Dielectric eigenmode poles: the von der Linden–Horsch model

The model builds the frequency dependence of a crystal's inverse dielectric matrix from two static inputs: the dielectric matrix at zero frequency and the ground-state density. Each eigenmode of the static matrix receives one pair of poles. Its eigenvalue fixes the pole strength, and the f-sum rule then fixes the pole frequency.

1. Premises and conventions

P1. Electrons of mass m and charge −e occupy eigenstates of h = −ħ²∇²/2m + V(r), where V is real, local, spin independent and lattice periodic. The crystal has volume Ω and periodic boundary conditions. The temperature is zero, and every occupied level lies below every empty one; a metal is reached as the limit of large Ω with filled shells.

P2. Screening is treated in the random-phase approximation (RPA). At a fixed wave vector q, matrices are indexed by a finite set of reciprocal lattice vectors G, with k_G = q + G ≠ 0. In SI units the Coulomb interaction is v_G = e²/(ε₀|k_G|²), and the symmetrised dielectric matrix is

    ε_GG′(ω) = δ_GG′ − √v_G χ⁰_GG′(ω) √v_G′,    (1)

where χ⁰ is the density response of the independent electrons of P1. The time dependence is exp(−iωt), and retarded quantities at real frequency are the limits ω → ω + i0.

P3. The model assumption is that the eigenvectors of ε(0) can be kept at all frequencies, with one pair of poles for each. Section 5 puts this into a formula.

The electron number density n(r) has the Fourier coefficients ρ(G) = (1/Ω) ∫ n(r) exp(−iG·r) d³r. Thus ρ(0) is the mean density, and the plasma frequency is defined by ω_p² = ρ(0)e²/(ε₀m). A dagger denotes the Hermitian conjugate, and ⟨c|X|c⟩ means c†Xc.

2. The dielectric matrix as a sum over transitions

Let t label a transition from an occupied state j to an empty state l of the same spin, with sums over t including spin. Define

    ħω_t = E_l − E_j > 0,    M_t(G) = ⟨j| exp(−ik_G·r) |l⟩.

First-order time-dependent perturbation theory gives two terms in Ωχ⁰_GG′ for each transition. The resonant term is M_t(G)M_t(G′)*/(ħω − ħω_t). The antiresonant term has j and l interchanged in both matrix elements and carries the factor −1/(ħω + ħω_t).

Because h is real, the complex conjugate of an eigenstate is an eigenstate with the same energy and occupation. We may therefore conjugate both states in the antiresonant sum, which turns its numerator into the resonant one. Adding the two fractions gives

    χ⁰_GG′(ω) = (1/ħΩ) Σ_t 2ω_t M_t(G)M_t(G′)*/(ω² − ω_t²).    (2)

Introduce column vectors y_t with components y_t(G) = √(2ω_t v_G/ħΩ) M_t(G). Then (1) becomes

    ε(ω) = 1 + Σ_t y_t y_t†/(ω_t² − ω²).    (3)

The static matrix ε(0) is Hermitian, so it has real eigenvalues λ_i and a complete orthonormal set of eigenvectors Φ_i:

    ε(0) Φ_i = λ_i Φ_i.    (4)

3. The f-sum rule

Put A = exp(−ik·r) and B = exp(ik′·r), with k = k_G and k′ = k_G′. The local potential commutes with B, so the kinetic energy supplies the whole commutator:

    [h, B] = (ħ²/2m) B (k′² − 2i k′·∇).

Commuting once more, with ∇A = −ikA, gives

    [A, [h, B]] = (ħ²/m) (k·k′) exp(−i(G − G′)·r).    (5)

We sum the expectation value of (5) over the occupied states. The right side gives (ħ²/m)(k·k′) Ω ρ(G − G′). On the left, inserting a complete set of states l gives

    Σ_j Σ_l (E_l − E_j)(A_jl B_lj + B_jl A_lj).

Terms with l occupied cancel in pairs, because they change sign when j and l are interchanged. For l empty, the two products have equal sums by the conjugation argument of Section 2. Hence

    2 Σ_t ħω_t M_t(G)M_t(G′)* = (ħ²/m)(k·k′) Ω ρ(G − G′).

Multiplying by √(v_G v_G′)/(ħ²Ω) yields

    Σ_t y_t y_t† = ω_p² F,    (6)

    F_GG′ = cos(q+G, q+G′) ρ(G − G′)/ρ(0),    (7)

where cos(q+G, q+G′) = k·k′/(|k||k′|).

On the imaginary axis, ω = iξ, equation (3) gives ξ²[ε(iξ) − 1] = Σ_t y_t y_t† ξ²/(ξ² + ω_t²). Each factor ξ²/(ξ² + ω_t²) is bounded by 1 and tends to 1, so by dominated convergence the sum tends to (6). Inverting the matrix, we obtain

    ξ² [1 − ε⁻¹(iξ)] → ω_p² F    as ξ → ∞.    (8)

4. F is positive definite and every λ_i exceeds 1

For any nonzero vector c, define the vector field

    u(r) = Σ_G c_G (k_G/|k_G|) exp(ik_G·r).

Expanding |u|² and using the definition of ρ(G) gives

    ⟨c|F|c⟩ = ∫ n(r)|u(r)|² d³r / ∫ n(r) d³r.    (9)

Plane waves with different G are linearly independent, so u is a nonzero finite sum of plane waves, and its zeros form a set of measure zero. Since n is non-negative and has a positive integral, (9) is strictly positive. Thus F is positive definite.

Now take the expectation values of (3) at ω = 0 and of (6) in the vector Φ_i:

    λ_i − 1 = Σ_t |y_t†Φ_i|²/ω_t²,

    ω_p² ⟨Φ_i|F|Φ_i⟩ = Σ_t |y_t†Φ_i|².

The second sum is positive by (9), so at least one overlap y_t†Φ_i is nonzero. The first sum is then positive as well, which proves λ_i > 1.

5. Fixing the poles

Premise P3 is the ansatz

    ε⁻¹_model(ω) = Σ_i Φ_i Φ_i†/ε_i(ω),

    1/ε_i(ω) = 1 + z_i ω_i²/(ω² − ω_i²).    (10)

Within a degenerate eigenspace of ε(0) we choose the Φ_i that diagonalise the restriction of F to that space. Each mode has two unknowns, z_i and ω_i², and we impose two conditions.

Static condition. At ω = 0, (10) gives 1/ε_i = 1 − z_i, while (4) gives ε⁻¹(0) = Σ_i Φ_i Φ_i†/λ_i. The two matrices agree when

    z_i = 1 − 1/λ_i.    (11)

High-frequency condition. At ω = iξ, (10) gives

    1 − 1/ε_i(iξ) = z_i ω_i²/(ξ² + ω_i²),    (12)

and ξ² times this tends to z_i ω_i². Equating the limit to the expectation value of (8) in Φ_i gives

    z_i ω_i² = ω_p² ⟨Φ_i|F|Φ_i⟩.    (13)

Together, (11) and (13) give the result

    ω_i² = ω_p² ⟨Φ_i|F|Φ_i⟩ / (1 − 1/λ_i).    (14)

By Section 4 the numerator is positive and 0 < z_i < 1. Under P1–P3 every ω_i is therefore real and nonzero, and we take the positive root. In partial fractions,

    1/ε_i(ω) = 1 + (z_i ω_i/2) [1/(ω − ω_i) − 1/(ω + ω_i)].

The poles lie on the real axis, so this one expression is analytic in the upper half plane and continues (12) to real frequencies.

The model reproduces the whole static matrix, whereas (13) imposes the diagonal part of the sum rule in the basis Φ_i. The model's high-frequency coefficient is diagonal in that basis. It equals the full matrix ω_p²F if and only if F is diagonal there too, which with our choice of basis means that F commutes with ε(0).

6. What the pole frequency represents

Let Y be the matrix with columns y_t, and let D be the diagonal matrix with entries ω_t². Equation (3) reads ε = 1 + Y(D − ω²)⁻¹Y†, and the Woodbury identity inverts it:

    ε⁻¹(ω) = 1 − Y (D + Y†Y − ω²)⁻¹ Y†.

The matrix D + Y†Y is Hermitian and positive definite. Call its eigenvalues ν_s² and its orthonormal eigenvectors X_s, and put b_s = YX_s. Then

    ε⁻¹(ω) = 1 + Σ_s b_s b_s†/(ω² − ν_s²),    (15)

so the poles of the full RPA matrix lie among the frequencies ±ν_s. Completeness of the X_s gives Σ_s b_s b_s† = YY† = ω_p²F.

For a given mode i, define the weights w_s = |b_s†Φ_i|²/(z_i ν_s²). They are non-negative, and (15) at ω = 0 together with (11) shows that they sum to 1. Equation (13) now becomes

    ω_i² = Σ_s w_s ν_s².    (16)

The model frequency is thus the root mean square of the RPA excitation frequencies, each weighted by its share of the static screening in that mode.

At imaginary frequency, (15) gives 1 − ⟨Φ_i|ε⁻¹(iξ)|Φ_i⟩ = z_i Σ_s w_s ν_s²/(ν_s² + ξ²). The fraction is a concave function of ν_s², so Jensen's inequality with (16) and (12) yields

    1 − ⟨Φ_i|ε⁻¹(iξ)|Φ_i⟩ ≤ 1 − 1/ε_i(iξ).

On the imaginary axis the model therefore screens each mode at least as strongly as the RPA does.

7. Illustration: a 2 × 2 matrix for nearly-free-electron aluminium

We model aluminium by an fcc lattice with an assumed cubic lattice constant a = 4.0 Å and an assumed valence of 3 electrons per primitive cell, whose volume is a³/4. The potential V has zero mean and an assumed Fourier coefficient U = 0.5 eV at ±K, where K = (4π/a)(1, 0, 0). All numbers below belong to this model.

We take the zone-boundary point q = K/2 and keep G = 0 and G = −K, labelled 1 and 2, so that k_G = q and −q. We let Ω → ∞ and keep matrix elements to first order in U.

Diagonal elements. Since V has zero mean, neither the Fermi level nor the diagonal of χ⁰ changes at first order. Both diagonal elements equal χ_L(q), where χ_L is the static Lindhard function:

    χ_L(k) = −[3ρ(0)/2E_F] L(k/2k_F),

    L(η) = 1/2 + [(1 − η²)/4η] ln|(1 + η)/(1 − η)|,

with k_F³ = 3π²ρ(0) and E_F = ħ²k_F²/2m. Linear response to V also gives ρ(K) = χ_L(K)U. The two wave vectors are antiparallel, so (7) gives

    F₁₁ = F₂₂ = 1,    F₁₂ = F₂₁ = −χ_L(K)U/ρ(0).

Off-diagonal element. The quantity χ⁰₁₂ is the density at q induced by a unit probe at −q, with U supplying the missing wave vector K. Write the one-particle density matrix as a contour integral of the Fermi function f times the resolvent, and expand the resolvent to second order in the potential. A chain of three plane waves then carries the divided difference

    f[E₁, E₂, E₃] = Σ_α f(E_α) / ∏_(β≠α) (E_α − E_β)

of their kinetic energies. After a shift of the integration variable p, both orderings of the probe and U involve the same three waves. With a further factor 2 for spin,

    χ⁰₁₂ = 4U ∫ d³p/(2π)³ f[E(p − q), E(p), E(p + q)].

We take the zero-temperature limit, treat the three terms as principal values and shift each so that its occupied wave vector is p. With E_q = ħ²q²/2m and x = ħ²p·q/m, the factor multiplying f is

    1/[(E_q + x)(E_q − x)] + 1/[(E_q + x)(4E_q + 2x)] + 1/[(E_q − x)(4E_q − 2x)]
    = (1/E_q) [1/(E_q + x) + 1/(E_q − x) − 1/(4E_q + 2x) − 1/(4E_q − 2x)].

Under 2∫ d³p/(2π)³ over the Fermi sphere, the first two fractions in the last bracket give −χ_L(q), and the last two, with their signs, give χ_L(K). Hence

    χ⁰₁₂ = 2U [χ_L(K) − χ_L(q)]/E_q.

With v = e²/(ε₀q²), the static matrix has ε₁₁ = ε₂₂ = 1 − vχ_L(q) and ε₁₂ = ε₂₁ = −vχ⁰₁₂.

Numbers. The model has ρ(0) = 1.87 × 10²³ cm⁻³, E_F = 11.95 eV, ħω_p = 16.08 eV and q/k_F = 0.887. The Lindhard factors are L(q/2k_F) = 0.932 and L(K/2k_F) = 0.669. These give

    ε₁₁ = 2.609,    ε₁₂ = −0.0482,    F₁₂ = 0.0420.

Both ε(0) and F are symmetric with equal diagonal elements, so they share the eigenvectors Φ± = (1, ±1)/√2. The model therefore satisfies the full 2 × 2 sum rule at this q. Inserting λ± = ε₁₁ ± ε₁₂ and ⟨Φ±|F|Φ±⟩ = 1 ± F₁₂ into (11) and (14) gives:

    mode    λ        z         ⟨Φ|F|Φ⟩    ħω (eV)
    +       2.560    0.6094    1.042      21.02
    −       2.657    0.6236    0.958      19.93

For U = 0 the two poles coincide at ħω₀ = ħω_p/√(1 − 1/ε₁₁) = 20.48 eV. Expanding the logarithm of (14) to first order in U gives the splitting

    ω₊ − ω₋ = ω₀ [F₁₂ − ε₁₂/(ε₁₁(ε₁₁ − 1))].

In energy this is 1.10 eV, of which 0.86 eV comes from the sum-rule term and 0.24 eV from the difference in static screening. The sign of the larger, sum-rule term follows from (9). The two modes have |u|² = 1 ∓ cos(K·r), and ρ(K) is negative for this positive U. The field of the + mode is therefore concentrated where the electron density is high, which raises its pole frequency.

The division of the splitting into a sum-rule term and a static-screening term is shown in the figure, which plots ħω± from (14) against U at q = K/2, with a = 4.0 Å and 3 electrons per cell held fixed. The two poles move apart almost linearly from ħω₀ = 20.48 eV. The lines ħω₀(1 ± F₁₂/2), which keep only the sum-rule term, account for most of the separation, and the difference in static screening pushes each pole a little further in the same direction.

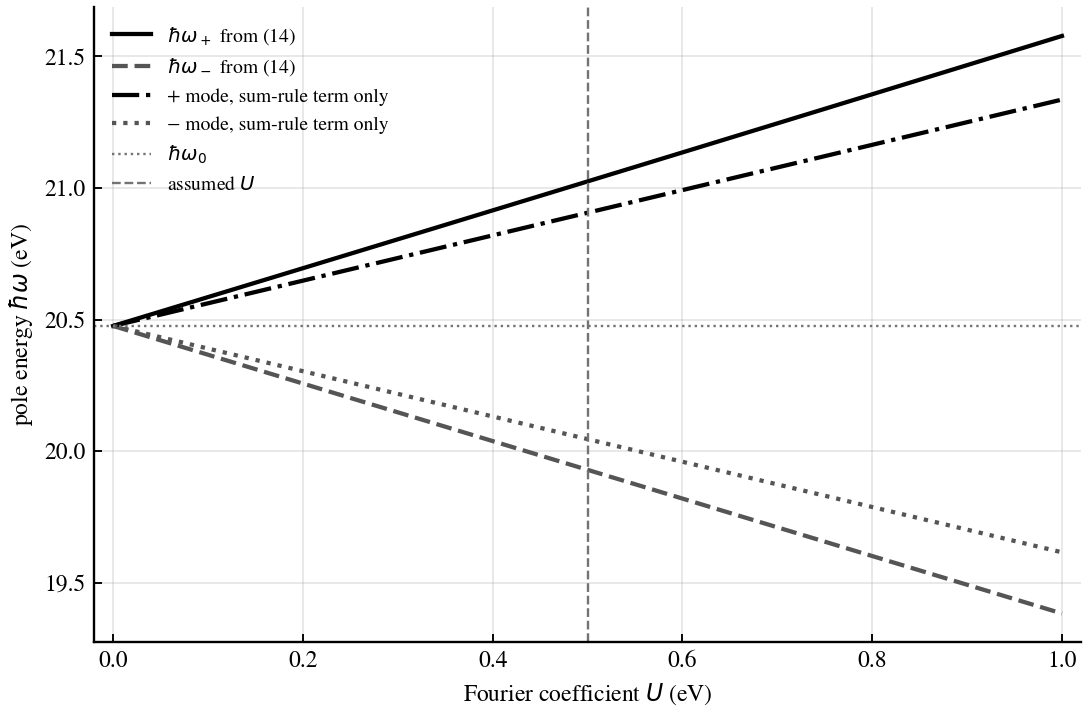

